# The Dadda height sequence from a four-row compressor

A 3:2 counter takes three bits $a,b,c$ of equal weight and returns a sum bit $s$ of that weight and a carry bit $t$ of twice the weight:

$$t=ab+bc+ca-2abc=\left\lfloor\frac{a+b+c}{2}\right\rfloor,\qquad a+b+c=s+2t .$$

The value is preserved, while three bits become two. A row of such counters, one in each column, turns three binary numbers into two with the same total. It is called a row counter below.

Conventions:

- Column $i$ has weight $2^i$, and a row is a binary number with at most one bit in each column.
- A level is a set of counters that work in parallel. Outputs of a level are available at the next level, not within the same one.
- The reduction ends when two rows remain. A carry-propagate adder then adds them, and it is not counted as a level.
- $d_j$ is the greatest number of rows that row counters can bring to two in at most $j$ levels.

The result to be shown is

$$d_0=2,\qquad d_{j+1}=\left\lfloor \frac{3d_j}{2}\right\rfloor .$$

## The smallest model: four rows, two columns

Three rows need one level, so a second level can first be required at four rows. One column is too narrow to require it. If four bits stand alone in column 0, one counter leaves a sum bit and the untouched bit there and sends one carry into the empty column 1. No column then holds more than two bits, and one level has sufficed.

With two full columns, the carry meets other bits. Suppose that one level could bring four two-bit rows down to two rows.

1. Column 0 must fall from four bits to at most two. This takes at least one counter, so at least one carry enters column 1.
2. The four bits of column 1 form groups of at most three, and each group leaves one bit in the column. Four bits need at least two groups, so at least two bits stay.
3. Column 1 therefore ends with at least three bits, which contradicts the assumption.

One level fails for every arrangement of the counters. Two levels suffice, because one row counter per level gives $4\to3\to2$. Hence $d_1=3$ and $d_2\ge 4$.

### The model with numbers

Take the rows $A=3$, $B=2$, $C=3$ and $D=1$, whose total is 9. Level 1 compresses $A,B,C$ and passes $D$. Level 2 compresses the three rows that result.

| Stage | Row | Bit of weight 4 | Bit of weight 2 | Bit of weight 1 | Value |
|---|---|---|---|---|---|
| after level 1 | sum | 0 | 1 | 0 | 2 |
| after level 1 | carry | 1 | 1 | 0 | 6 |
| after level 1 | $D$ | 0 | 0 | 1 | 1 |
| after level 2 | sum | 1 | 0 | 1 | 5 |
| after level 2 | carry | 1 | 0 | 0 | 4 |

The last two rows add up to 9, the total of the four inputs.

### A fifth row shows the floor

Five rows contain one complete group of three. One row counter acts and two rows pass, so four rows remain. The full path is $5\to4\to3\to2$, which takes three levels. Therefore five rows are out of reach in two levels, and

$$d_2=4=\left\lfloor\frac{3\cdot3}{2}\right\rfloor .$$

Without the floor the recursion would give $9/2$. The lost half row reflects the fact that two rows left over at a level cannot form a group of three.

## From the model to any number of rows

Let $n$ rows enter a level. At most $\lfloor n/3\rfloor$ row counters fit, and each removes one row. The smallest possible number of rows afterwards is

$$g(n)=n-\left\lfloor\frac n3\right\rfloor=\left\lceil\frac{2n}{3}\right\rceil .$$

Assume that the row counts reducible in at most $j$ levels are those with $n\le d_j$. This holds for $j=0$ with $d_0=2$. One further level is enough when $g(n)\le d_j$. Since $d_j$ is an integer,

$$\left\lceil\frac{2n}{3}\right\rceil\le d_j
\iff \frac{2n}{3}\le d_j
\iff n\le\left\lfloor\frac{3d_j}{2}\right\rfloor .$$

The right-hand side is $d_{j+1}$, which completes the induction. The four-row model is the case $j=1$: the condition $g(n)\le3$ admits $n=4$ and rejects $n=5$.

### Closed form

Let $r_j$ be 1 if $d_j$ is odd and 0 if it is even. The floor then becomes a subtraction, $d_{j+1}=(3d_j-r_j)/2$. Dividing by $(3/2)^{j+1}$ and summing gives

$$d_j=\left(\frac32\right)^j\left[\,2-\frac13\sum_{i=0}^{j-1}r_i\left(\frac23\right)^i\right].$$

For the model, $r_0=0$ and $r_1=1$, so

$$d_2=\frac94\left(2-\frac29\right)=4 .$$

The closed form contains the parities of the earlier heights, which the recursion supplies in order.

### Bounds and the logarithm

Setting every $r_i$ to 0 gives an upper bound. Setting every $r_i$ to 1 and summing the geometric series gives a lower bound:

$$1+\left(\frac32\right)^j\le d_j\le 2\left(\frac32\right)^j .$$

Let $L(N)$ be the least number of levels for $N\ge2$ rows, that is, the smallest $j$ with $d_j\ge N$. The bounds on $d_j$ become

$$\log_{3/2}\frac N2\;\le\;L(N)\;\le\;\left\lceil\log_{3/2}(N-1)\right\rceil .$$

Rounding up adds less than 1, and $(N-1)/(N/2)<2$. Thus

$$0\le L(N)-\log_{3/2}\frac N2<1+\log_{3/2}2=2.71 .$$

The difference stays bounded while the logarithm grows without limit, so the ratio of $L(N)$ to $\log_{3/2}(N/2)$ tends to 1. This is the precise meaning of the logarithmic growth.

The bound on the difference between $L(N)$ and $\log_{3/2}(N/2)$ confines the level counts to a strip of constant height 2.71, plotted here for every whole number of rows from 2 to 63. The points rise in steps that become longer as $N$ grows, and they stay between the logarithm and its shifted copy.

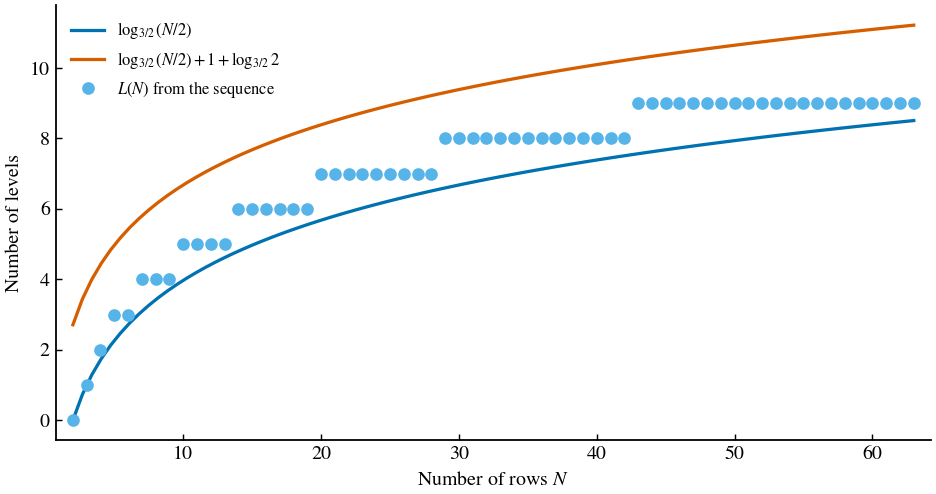

The logarithm does not replace the sequence:

| Rows $N$ | $\log_{3/2}(N/2)$ | Logarithm rounded up | $L(N)$ from the sequence |
|---|---|---|---|
| 4 | 1.71 | 2 | 2 |
| 5 | 2.26 | 3 | 3 |
| 10 | 3.97 | 4 | 5 |

At ten rows the rounded logarithm is one level too small, because $d_4=9$.

## The 53 by 53 significand multiplier

Without recoding, each of the $N=53$ multiplier bits selects either zero or a shifted copy of the multiplicand. This gives 53 partial-product rows. Empty positions are filled with zeros, so that every row spans the $2N=106$ product columns. The product is less than $2^{2N}$, and the counters preserve the total of nonnegative bits. A carry of weight $2^{2N}$ must therefore be 0, and no column beyond the product is needed.

The recursion gives these heights, with the two bounds beside them:

| $j$ | $1+(3/2)^j$ | $d_j$ | $2(3/2)^j$ |
|---|---|---|---|
| 0 | 2.00 | 2 | 2.00 |
| 1 | 2.50 | 3 | 3.00 |
| 2 | 3.25 | 4 | 4.50 |
| 3 | 4.38 | 6 | 6.75 |
| 4 | 6.06 | 9 | 10.12 |
| 5 | 8.59 | 13 | 15.19 |
| 6 | 12.39 | 19 | 22.78 |
| 7 | 18.09 | 28 | 34.17 |
| 8 | 26.63 | 42 | 51.26 |
| 9 | 39.44 | 63 | 76.89 |

Since $d_8=42<53\le 63=d_9$, row counters need nine levels. Applying $g$ repeatedly gives the same answer:

$$53\to36\to24\to16\to11\to8\to6\to4\to3\to2.$$

The logarithm is $\log_{3/2}(N/2)=8.08$, which rounds up to nine as well. The upper bound uses $\log_{3/2}(N-1)=9.74$ and permits up to ten levels; the sequence settles the count at nine.

If each counter level contributes the same delay $\tau$, the tree contributes $9\tau$ before the final adder. A chain with a single row counter per level removes one row at a time and contributes $(N-2)\tau=51\,\tau$.

## Using the heights as column targets

The partial products form a profile whose columns hold $1,2,\ldots,N,\ldots,2,1$ bits when the filled-in zeros are left out. Counters can then be placed column by column, with the heights $d_j$ as targets. A half counter is a 3:2 counter with one input fixed at 0: it turns two bits into a sum and a carry.

Consider a level with target $m=d_j$, where no column enters with more than $\lfloor3m/2\rfloor$ bits. Set $q=\lfloor3m/2\rfloor-m=\lfloor m/2\rfloor$. Work from the least significant column upward, and suppose that a column with $h$ bits receives $k\le q$ carries. The first column receives none. The excess over the target is

$$e=h+k-m\le2q .$$

If $e\le0$, no counter is needed. Otherwise write $e=2f+u$ with $u=0$ or 1, and use $f$ full counters and $u$ half counters. They lower the column by $2f+u=e$, which leaves $m$ bits. Two conditions remain to be checked.

- **Carries sent onward.** Their number is $f+u=\lceil e/2\rceil\le q$, so the next column satisfies the same assumption.
- **Bits available as inputs.** The counters need $3f+2u$ bits, and the column has $h=m+2f+u-k$. There are enough if $f+u+k\le m$, which follows from $f+u+k\le2q\le m$.

Every column therefore meets the target. For the multiplier the successive targets are

$$42,\;28,\;19,\;13,\;9,\;6,\;4,\;3,\;2,$$

again nine levels.

The tallest column illustrates the first level. On the rising side of the profile, a column of height $d_8+i$ with $i\ge1$ receives $i-1$ carries. Its excess is $2i-1$, so it uses $i-1$ full counters and one half counter and sends $i$ carries onward. The tallest column has $i=N-d_8=11$. It uses 10 full counters and one half counter, and its height becomes

$$53+10-2\cdot10-1=42 .$$

## Model and general statement side by side

| Statement | Four- and five-row model | Multiplier with 53 rows |
|---|---|---|
| Heights that enclose $N$ | $d_1=3<4\le d_2=4$; $d_2=4<5\le d_3=6$ | $d_8=42<53\le d_9=63$ |
| Levels of row counters | 2 for four rows, 3 for five rows | 9 |
| $\log_{3/2}(N/2)$ | 1.71 and 2.26 | 8.08 |

The minimum level counts for general $N$ rest on one premise: each counter acts on whole rows. The column-target construction proves that the same number of levels suffices when counters are placed column by column. For the two-column, four-row model, the bit count also proves that no column-by-column placement can save a level.